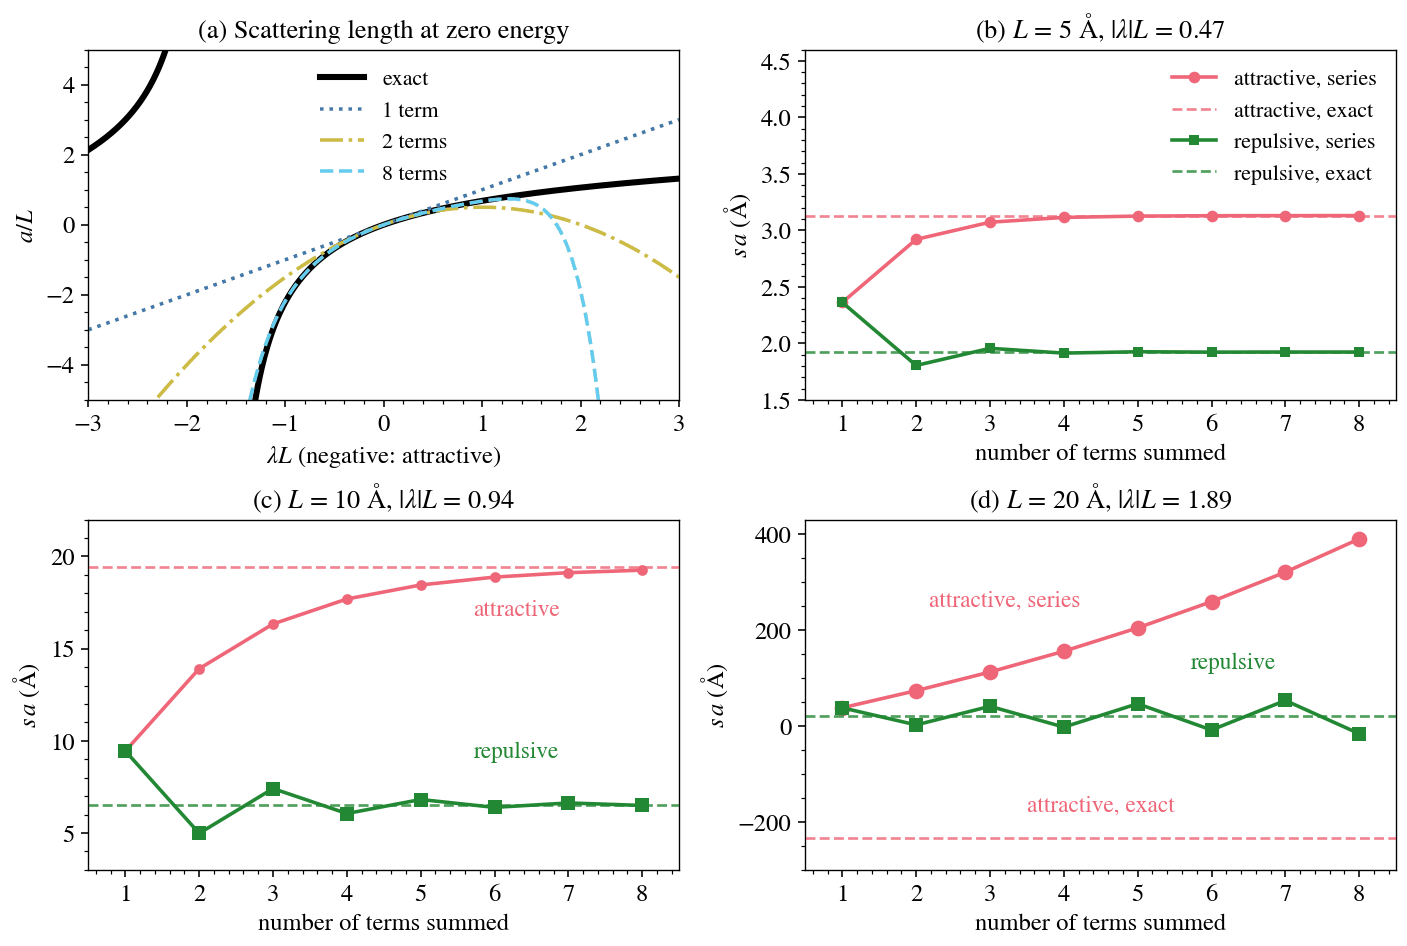

The Born series builds a scattering amplitude by iteration: the first term lets the potential act once on the incoming wave, the second lets it act twice, and so on. Here it is applied to very slow electrons meeting a screened charge in a model semiconductor, with potential proportional to $\lambda e^{-r/L}/r$. The screening length is $L$; $\lambda$ measures the strength and is negative for attraction. The result is the scattering length $a$, multiplied in panels (b) to (d) by $s=-1$ for attraction and $s=+1$ for repulsion, so that both series start at the same point.

The method has two settings: the number of terms, which you choose, and the coupling $|\lambda|L$, which the problem imposes. Each further term brings another factor $\lambda L$. Reversing the charge therefore changes only the signs of the steps: the red and green steps have equal lengths, but the red ones all add while the green ones alternate.

The step lengths reveal how far the method reaches. In panel (d), the red curve climbs by about 43 Å from term 3 to term 4, and by about 70 Å from term 7 to term 8. That is a growth factor of $(70/43)^{1/4}\approx1.13$ per term. Steps would neither grow nor shrink at a coupling of about $1.89/1.13\approx1.67$.

Now find $\lambda L=-1.67$ in panel (a) and see what the black curve does there. The attractive well is on the verge of binding its first state, and no power series in $\lambda$ can converge beyond such a pole. The limit holds in both directions from zero. This is why the green series in (d) swings ever more widely, although the exact curve for repulsion is smooth: it fails because of a bound state that only the opposite charge can have.

Below the limit, the same number tells you how many terms to buy. In panel (c) the steps eventually shrink by $0.94/1.67\approx0.56$ each, so four more terms reduce the error about tenfold. Check this on the red points, from term 4 to term 8.